Question

Why do the electron and the muon end up with the same renormalised charge?

I am working through one-loop QED in the on-shell scheme. The wave function constant Z₂ comes from the self-energy, so it depends on the lepton's mass, and it enters the relation between the bare and the physical charge. Why does this not give the electron and the muon different charges, even if I start them with the same bare charge? The answer is supposed to be Z₁ = Z₂, and I would like to see that come out of the integrals.

I have also met two forms of Z₂. One contains a cutoff, a photon mass and a constant 9/2. The other, in dimensional regularisation, reads Z₂ − 1 = −δm/m. How is each derived, and do they agree on the difference between the two leptons?

Answer

Z₂ does depend on the mass. The vertex correction at zero momentum transfer depends on it in the same way, because it is minus the derivative of the self-energy, and the two cancel in the charge. I will prove this from the Feynman integrands, confirm it by computing the two diagrams separately, and then evaluate Z₂ with both regulators.

1. Premises and conventions

Take ħ = c = 1, the metric (+, −, −, −) and α = e²/4π. In d dimensions the Dirac matrices satisfy

γ^μγ^ν + γ^νγ^μ = 2g^μν,  γ^νγ_ν = d,  γ^νγ^μγ_ν = (2 − d)γ^μ.  (1)

The theory has one photon field A₀ and, for each lepton, a term

ψ̄₀(iγ·∂ − m₀)ψ₀ − e₀ψ̄₀(γ·A₀)ψ₀

in the Lagrangian. The leptons have different bare masses m₀ and the same bare charge e₀, and there are no other interactions. We work to first order in α. Inside a one-loop term, bare and physical parameters can therefore be interchanged, since the difference is of order α². The physical mass is called m.

In Feynman gauge the rules are −ieγ^μ for a vertex, i s(p) for a lepton line and −i g_μν D(k) for a photon line, where

s(p) = 1/(γ·p − m) = (γ·p + m)/(p² − m²),  D(k) = 1/(k² − λ²).

Each quadratic denominator carries +i0, and λ is a photon mass. I write ∫_k for κ^(2ε) ∫ dᵈk/(2π)ᵈ, with d = 4 − 2ε and a mass scale κ that keeps e dimensionless. The two regulators are:

(A) d = 4 and λ > 0, with the Pauli–Villars subtraction D(k) → 1/(k² − λ²) − 1/(k² − M²). The mass M is the ultraviolet cutoff, and λ is the infrared one.

(B) λ = 0, with analytic continuation in ε handling both the ultraviolet and the infrared divergence.

In either case the same regulator is used in the self-energy and in the vertex.

Call the self-energy diagram −iΣ(p) and the vertex diagram −ieΛ^μ(p′, p). Collecting the factors of i from the rules gives

Σ(p) = −ie² ∫_k γ^ν s(p − k) γ_ν D(k),  (2)

Λ^μ(p′, p) = −ie² ∫_k γ^ν s(p′ − k) γ^μ s(p − k) γ_ν D(k).  (3)

2. The on-shell constants

By Lorentz invariance and parity, Σ = a(p²) γ·p + b(p²). Since (γ·p)² = p², we can treat Σ as a function of the single variable z = γ·p. Summing the geometric series of self-energy insertions gives the propagator i/(z − m₀ − Σ(z)).

The on-shell conditions are that its pole lies at z = m and that its residue is iZ₂. Expand Σ(z) = Σ(m) + (z − m)Σ′(m) + …. The first condition gives m − m₀ = Σ(m), and the second gives Z₂ = 1/(1 − Σ′(m)). To first order,

δm ≡ m − m₀ = Σ(m),  Z₂ − 1 = Σ′(m).  (4)

Now let u be an on-shell spinor, (γ·p)u = mu. Sandwiching (γ·p)γ^μ + γ^μ(γ·p) = 2p^μ between ū and u gives

p^μ ūu = m ūγ^μu.  (5)

Between these spinors we may thus replace γ·p by m and p^μ by mγ^μ. The vertex at p′ = p then reduces to a multiple of γ^μ,

ū Λ^μ(p, p) u = V ūγ^μu.

The constant Z₁ is defined by 1 + V = 1/Z₁, so to first order

Z₁ − 1 = −V.  (6)

To find the physical charge, consider a lepton that absorbs a photon of momentum q = p′ − p. By the LSZ reduction formula, the amputated vertex is multiplied by √Z₂ for each lepton leg and by √Z₃ for the photon, where Z₃ is the normalisation constant of the photon field. The amplitude is

−ie₀√Z₃ ū(p′) Z₂[γ^μ + Λ^μ(p′, p)] u(p).

Define the form factors by writing Z₂(γ^μ + Λ^μ), between the spinors, as F₁(q²)γ^μ + F₂(q²) iσ^μν q_ν/(2m), with σ^μν = (i/2)(γ^μγ^ν − γ^νγ^μ). The second term vanishes at q = 0 with the regulator in place. The physical charge is the coefficient of −iγ^μ at that point, so

F₁(0) = Z₂/Z₁,  e = e₀ √Z₃ Z₂/Z₁.  (7)

Z₃ is fixed by the photon two-point function, which at one loop is a sum of closed loops of both leptons. I take those loops to be dimensionally regularised in case (A) as well as (B). Z₃ is a single number belonging to the single photon field, whichever lepton absorbs the photon, and its value will not be needed. Any difference between the two charges would have to come from Z₂/Z₁.

These constants are the coefficients of the counterterms. Substitute ψ₀ = √Z₂ ψ, A₀ = √Z₃ A and m₀ = m − δm in the Lagrangian, and use (7). To first order the lepton part becomes the original expression in renormalised quantities plus

(Z₂ − 1) ψ̄(iγ·∂ − m)ψ + δm ψ̄ψ − (Z₁ − 1) e ψ̄(γ·A)ψ.

The first of these is the wave function counterterm. Together with the second it turns Σ into Σ(z) − δm − (Z₂ − 1)(z − m), whose value and slope at z = m vanish by (4).

3. The Ward identity

Differentiate s(p)(γ·p − m) = 1 with respect to p_μ and multiply from the right by s(p). This gives

∂s(p)/∂p_μ = −s(p) γ^μ s(p).

In (2) the external momentum runs through the lepton line, so D(k) does not depend on p. With regulator (A) the integral converges and may be differentiated under the integral sign. With (B) we differentiate off shell, at a value of d where it converges, and continue the result in d. In both cases the derivative of the integrand of (2) is minus the integrand of (3) at p′ = p:

Λ^μ(p, p) = −∂Σ(p)/∂p_μ.  (8)

To put this on shell, differentiate Σ = a γ·p + b, with primes on a and b meaning d/dp²:

∂Σ/∂p_μ = a γ^μ + 2p^μ(a′ γ·p + b′).

Between the spinors, (5) turns this into (a + 2m²a′ + 2mb′)γ^μ. The bracket is the derivative of a(z²)z + b(z²) at z = m, which is Σ′(m). Hence V = −Σ′(m), and (4), (6) and (7) give

Z₁ = Z₂,  F₁(0) = 1,  e = e₀√Z₃.  (9)

The value of m played no part in the argument, so (9) holds for each lepton separately.

4. The self-energy integral

To evaluate the diagrams, keep both ε and λ for now, so that one formula serves both regulators. Wick rotation and the radial Euler beta integral give, for Δ > 0,

∫_ℓ 1/(ℓ² − Δ)² = iK Δ^(−ε),

∫_ℓ ℓ²/(ℓ² − Δ)³ = iK (d/4) Δ^(−ε),  (10)

∫_ℓ 1/(ℓ² − Δ)³ = −iK (ε/2) Δ^(−1−ε),

where K = Γ(ε)(4πκ²)^ε/(16π²). The prefactor of each diagram will be

C = e²K = (α/4π) Γ(ε) (4πκ²)^ε.

By (1), the numerator of (2) is (2 − d) γ·(p − k) + dm. Combine the denominators with a Feynman parameter, giving weight x to the lepton and 1 − x to the photon, and set ℓ = k − xp. The denominator becomes (ℓ² − Δ)², with

Δ = xm² + (1 − x)λ² − x(1 − x)p².

In the numerator p − k = (1 − x)p − ℓ, and the term odd in ℓ integrates to zero. Using (10),

Σ(z) = C ∫₀¹ dx [(4 − 2ε)m − 2(1 − ε)(1 − x)z] Δ^(−ε).  (11)

At p² = (m + λ)² we have Δ = [xm − (1 − x)λ]², and Δ grows as p² decreases. For λ > 0 the self-energy is therefore analytic around z = m, which justifies the expansion used in (4). For λ = 0 we will define Z₂ by (4) and continuation in ε.

From here on Δ denotes its on-shell value,

Δ = x²m² + (1 − x)λ².

At z = m the square bracket in (11) equals 2m[1 + (1 − ε)x], so

δm/m = 2C ∫₀¹ dx [1 + (1 − ε)x] Δ^(−ε).  (12)

The derivative has two parts, one from the explicit z and one from ∂Δ/∂z = −2x(1 − x)z:

Σ′(m) = C ∫₀¹ dx [ −2(1 − ε)(1 − x) Δ^(−ε) + 4εm² x(1 − x)(1 + (1 − ε)x) Δ^(−1−ε) ].  (13)

5. The vertex, computed without the Ward identity

At p′ = p the lepton denominator in (3) appears squared. The Feynman parametrisation is then ∫₀¹ 2x dx/(ℓ² − Δ)³, with the same ℓ and Δ as before. Put y = 1 − x. The numerator is

γ^ν (y γ·p − γ·ℓ + m) γ^μ (y γ·p − γ·ℓ + m) γ_ν.

Terms linear in ℓ drop out. In the quadratic term, replace ℓ^ρℓ^σ by ℓ²g^ρσ/d and apply (1) twice. The result is (2 − d)²ℓ²γ^μ/d.

In the term without ℓ, the product between γ^ν and γ_ν is, for p² = m²,

2y² p^μ γ·p + (1 − y²)m²γ^μ + 2my p^μ.

The contraction multiplies the first two pieces by 2 − d and the last by d. Using (5), we get m²n(x)γ^μ between the spinors, where

n(x) = (2 − d)(1 + y²) + 2dy = 4 − 4x − 2(1 − ε)x².

The last two integrals in (10), with (2 − d)²/4 = (1 − ε)², now give

V = C ∫₀¹ dx [ 2(1 − ε)² x Δ^(−ε) − εm² x n(x) Δ^(−1−ε) ].  (14)

Adding (13) and (14) and collecting powers of Δ,

Σ′(m) + V = 2(1 − ε)C ∫₀¹ dx [ ((2 − ε)x − 1) Δ^(−ε) + εm² x²(2 − x) Δ^(−1−ε) ].

The on-shell Δ obeys (1 − x) dΔ/dx = x(2 − x)m² − Δ. With this relation the integrand is seen to be a total derivative:

Σ′(m) + V = −2(1 − ε)C ∫₀¹ dx (d/dx)[ x(1 − x) Δ^(−ε) ] = 0.  (15)

For λ > 0 the boundary terms vanish because Δ is positive at both ends. For λ = 0 the term at the lower end behaves as x^(1−2ε), which vanishes for ε < 1/2. So the direct calculation reproduces Z₁ = Z₂, for any lepton mass and before any regulator is removed.

6. Regulator (A): cutoff and photon mass

Write Δ_λ for the on-shell Δ, and Δ_M for the same expression with M in place of λ. Subtract from each formula its copy with photon mass M, and let ε → 0. Since εΓ(ε) → 1,

Γ(ε)[Δ_λ^(−ε) − Δ_M^(−ε)] → ln(Δ_M/Δ_λ).

Equations (13) and (14) become

Z₂ − 1 = (α/2π) ∫₀¹ dx [ −(1 − x) ln(Δ_M/Δ_λ) + 2m² x(1 − x²)(1/Δ_λ − 1/Δ_M) ],  (16)

Z₁ − 1 = −(α/2π) ∫₀¹ dx [ x ln(Δ_M/Δ_λ) − m² x(2 − 2x − x²)(1/Δ_λ − 1/Δ_M) ].  (17)

Now take λ ≪ m ≪ M, dropping terms that vanish as λ/m → 0 and m/M → 0. There are three pieces in (16).

In the first, the logarithm tends to ln(M²/m²) + ln(1 − x) − 2 ln x. The integrals of (1 − x) ln(1 − x) and (1 − x) ln x are −1/4 and −3/4, so

∫₀¹ dx (1 − x) ln(Δ_M/Δ_λ) → (1/2) ln(M²/m²) + 5/4.

In the piece with 1/Δ_M, use Δ_M ≥ (1 − x)M². Its integral is at most 5m²/(3M²) in size and drops out.

The piece with 1/Δ_λ contains the infrared divergence. With r = λ²/m² it is

J = ∫₀¹ dx (2x − 2x³)/(x² + (1 − x)r).

Split the numerator as (2x − r) + r − 2x³. The part 2x − r is the derivative of the denominator and gives −ln r. For r ≤ 1 the denominator is at least (x² + r)/2, so the part r contributes at most π√r and drops out. The last part tends to −∫₀¹ 2x dx = −1. Hence J → −ln r − 1.

Altogether Z₂ − 1 = (α/2π)[−(1/2) ln(M²/m²) − 5/4 − ln r − 1], that is,

Z₂ − 1 = Z₁ − 1 = −(α/4π) [ ln(M²/m²) + 2 ln(λ²/m²) + 9/2 ].  (18)

This is your first form. The same limit in (12), where the integral of (1 + x)[ln(1 − x) − 2 ln x] is 3/4, gives

δm/m = (α/2π) ∫₀¹ dx (1 + x) ln(Δ_M/Δ_λ) → (3α/4π) [ ln(M²/m²) + 1/2 ].  (19)

The mass shift stays finite as λ → 0, while Z₂ diverges. With this regulator, Z₂ − 1 and −δm/m are therefore different functions.

7. Regulator (B): both divergences in d dimensions

Set λ = 0, so that Δ = x²m². Every term then carries the factor

C_m = (α/4π) Γ(ε) (4πκ²/m²)^ε.

The second term of (13) behaves as x^(−1−2ε) at small x and is integrable for ε < 0. The order of operations is thus as follows: do the momentum integral off shell, continue (11) to ε < 0, go on shell and integrate over x, and then continue the result to the neighbourhood of ε = 0.

Equation (12) gives

δm/m = C_m [ 2/(1 − 2ε) + 1 ] = C_m (3 − 2ε)/(1 − 2ε).

For (13) we need ∫₀¹ dx (1 − x)x^(w−1) = 1/(w(w + 1)), at w = 1 − 2ε and at w = −2ε. The first term of (13) becomes

−2(1 − ε) C_m/((1 − 2ε)(2 − 2ε)) = −C_m/(1 − 2ε).

The second becomes

4εC_m [ −1/(2ε(1 − 2ε)) + 1/(2(1 − 2ε)) ] = −C_m (2 − 2ε)/(1 − 2ε).

Their sum is

Z₂ − 1 = Z₁ − 1 = −C_m (3 − 2ε)/(1 − 2ε) = −δm/m.  (20)

This is your second form, and it holds for general ε. Expanding with Γ(ε) = 1/ε − γ_E + O(ε), where γ_E is Euler's constant,

Z₂ − 1 = −(α/4π) [ 3/ε − 3γ_E + 3 ln(4πκ²/m²) + 4 ] + O(ε).  (21)

The pole 3/ε has two origins. The first term of (13) supplies 1/ε through Γ(ε), which comes from large loop momentum. In the second term the explicit factor ε cancels that pole, and a new one, 2/ε, arises from x → 0. These ultraviolet and infrared coefficients, 1 and 2, are those of ln M² and ln λ² in (18). In δm/m the x integral converges at ε = 0, so its whole pole 3/ε is ultraviolet. The equality (20) thus rests on using one ε for both divergences.

8. Electron against muon

Label the two leptons "el" and "mu", and give them the same regulator parameters. In both (18) and (21) the mass enters the bracket as −3 ln m². The regulator parameters cancel in the difference, and in the limits taken above both forms give

Z₂(mu) − Z₂(el) = (3α/2π) ln(m_mu/m_el).  (22)

The two forms of Z₂ therefore agree on the difference between the leptons, and that difference is finite and nonzero. By (7), the ratio of the charges to first order is

e_mu/e_el = 1 + [Z₂(mu) − Z₂(el)] − [Z₁(mu) − Z₁(el)],  (23)

and by (9) the two brackets are equal.

For numbers, take α = 1/137.036 and a model muon with the assumed round mass m_mu = 200 m_el. Use regulator (A) with the assumed values M = 10⁵ m_el and λ = 10⁻⁴ m_el. The results below belong to this model. The self-energy integral (16) and the vertex integral (17) are evaluated numerically, each on its own.

Electron:
Z₂ − 1 from the self-energy (16): 0.0054101
Z₁ − 1 from the vertex (17): 0.0054101
Z₂ − 1 from the limiting form (18): 0.0054096
δm/m from the limiting form (19): 0.0410

Model muon:
Z₂ − 1 from the self-energy (16): 0.023870
Z₁ − 1 from the vertex (17): 0.023870
Z₂ − 1 from the limiting form (18): 0.023870
δm/m from the limiting form (19): 0.0225

For each lepton the two integrals agree, and the limiting form reproduces them to better than one part in a thousand.

The self-energy integrand of (16) and the vertex integrand of (17) are different functions, yet for each lepton they enclose the same signed area, because they differ by the total derivative in (15). They are plotted against t = ln[x/(1 − x)] for the masses, M and λ given above, with the factor dx/dt included, so that the area is Z₂ − 1 or Z₁ − 1 in units of α/2π. For the heavier lepton the infrared plateau, which begins near x = λ/m, is longer and the negative dip is shallower, which raises Z₂ and Z₁ by the same amount.

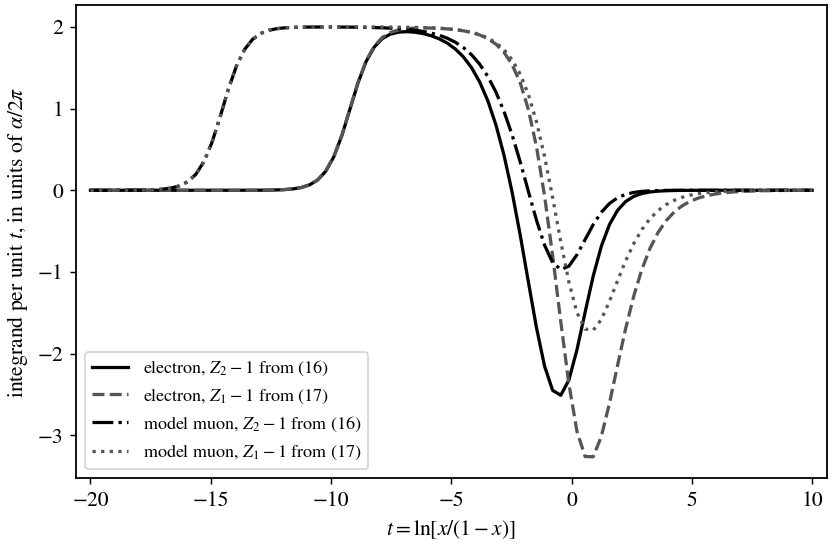

The wave function constants differ by 0.01846, to be compared with 0.01846 from (22). If the external-leg factors were kept and the vertex diagram left out, the model muon's charge would exceed the electron's in magnitude by 1.85 per cent. With the vertex included, (23) reads

e_mu/e_el = 1 + 0.01846 − 0.01846 = 1.

Two leptons that start with the same bare charge e₀ thus have, to first order in α and whatever their masses, F₁(0) = 1 and the same renormalised charge e₀√Z₃.